An examiner lays a plot before a student. It shows two levels of an fcc metal from a tight-binding model with d orbitals alone and hopping between nearest neighbours. The black curves are the model's bands; the coloured ones show where the levels would lie if $xy$ and $3z^2-r^2$ could not mix.

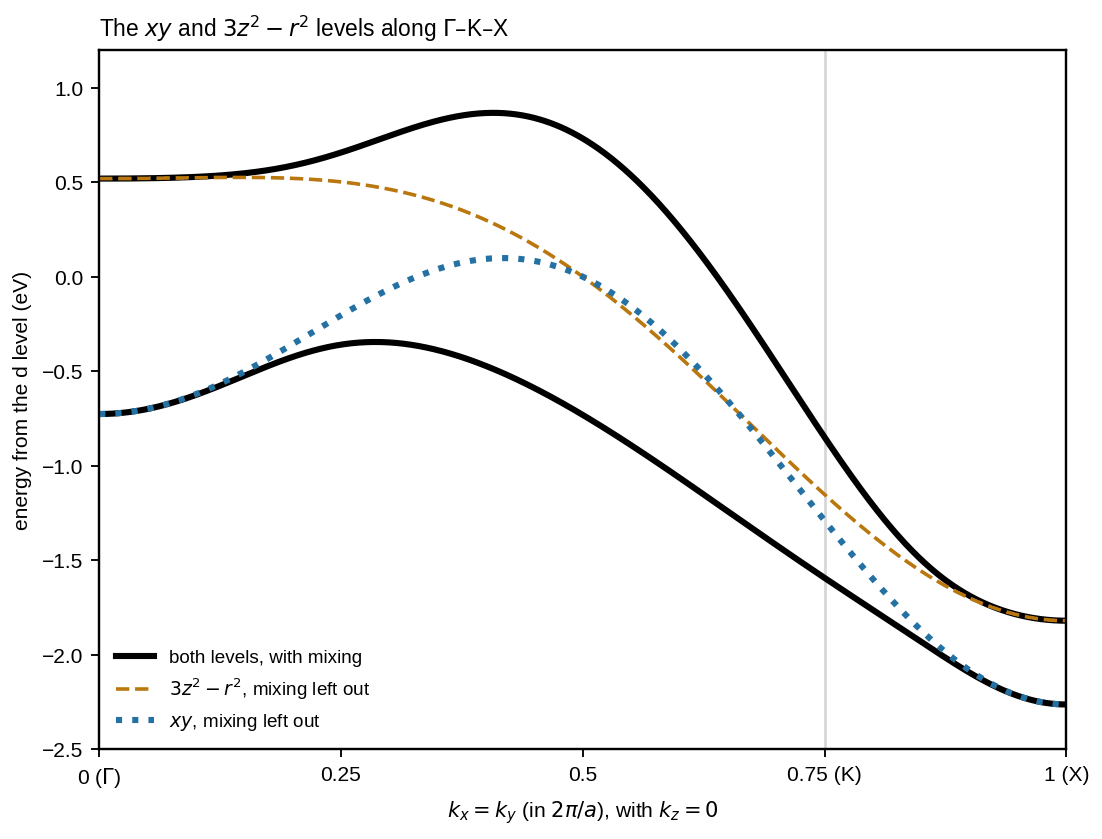

**Examiner:** How strong is the mixing at 0.5?

**Student:** The coloured curves cross there, so the whole distance between the black ones comes from mixing. It is twice the coupling $|V|$. Half of it gives $|V| \approx 0.7$ eV.

**Examiner:** And at K, where the coloured curves have separated again?

**Student:** The black gap $G$ obeys $G^2 = D^2 + 4V^2$, with $D$ the coloured separation. I read $G \approx 0.75$ eV and $D \approx 0.15$ eV, so $2|V| \approx 0.73$ eV. The separation hardly counts; mixing makes nearly the whole gap. But $|V|$ is only half what it was at 0.5.

**Examiner:** Now compare the two ends of the path. Where does mixing matter more?

**Student:** At X. The coloured levels are much closer there than at Γ, and close levels repel more strongly.

**Examiner:** Follow the black curves to the right edge. How far have they been pushed?

**Student:** Not at all. They end on the coloured ones, as they do at Γ. So $V$ itself must vanish at both ends, and closeness has nothing to act on.

**Examiner:** Why should it vanish?

**Student:** A quarter turn about $z$ reverses the sign of $xy$ and leaves $3z^2-r^2$ unchanged. Γ keeps that symmetry. So does this X, since $(1,1,0)$ is equivalent to $(0,0,1)$. In between, the wave vector breaks it.

**Examiner:** Then where may I leave the mixing out?

**Student:** Below about 0.1 and above about 0.9, if a few hundredths of an eV don't matter. Between 0.5 and K, I'd sooner neglect the coloured separation when estimating the gap.

Cost: a run of the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
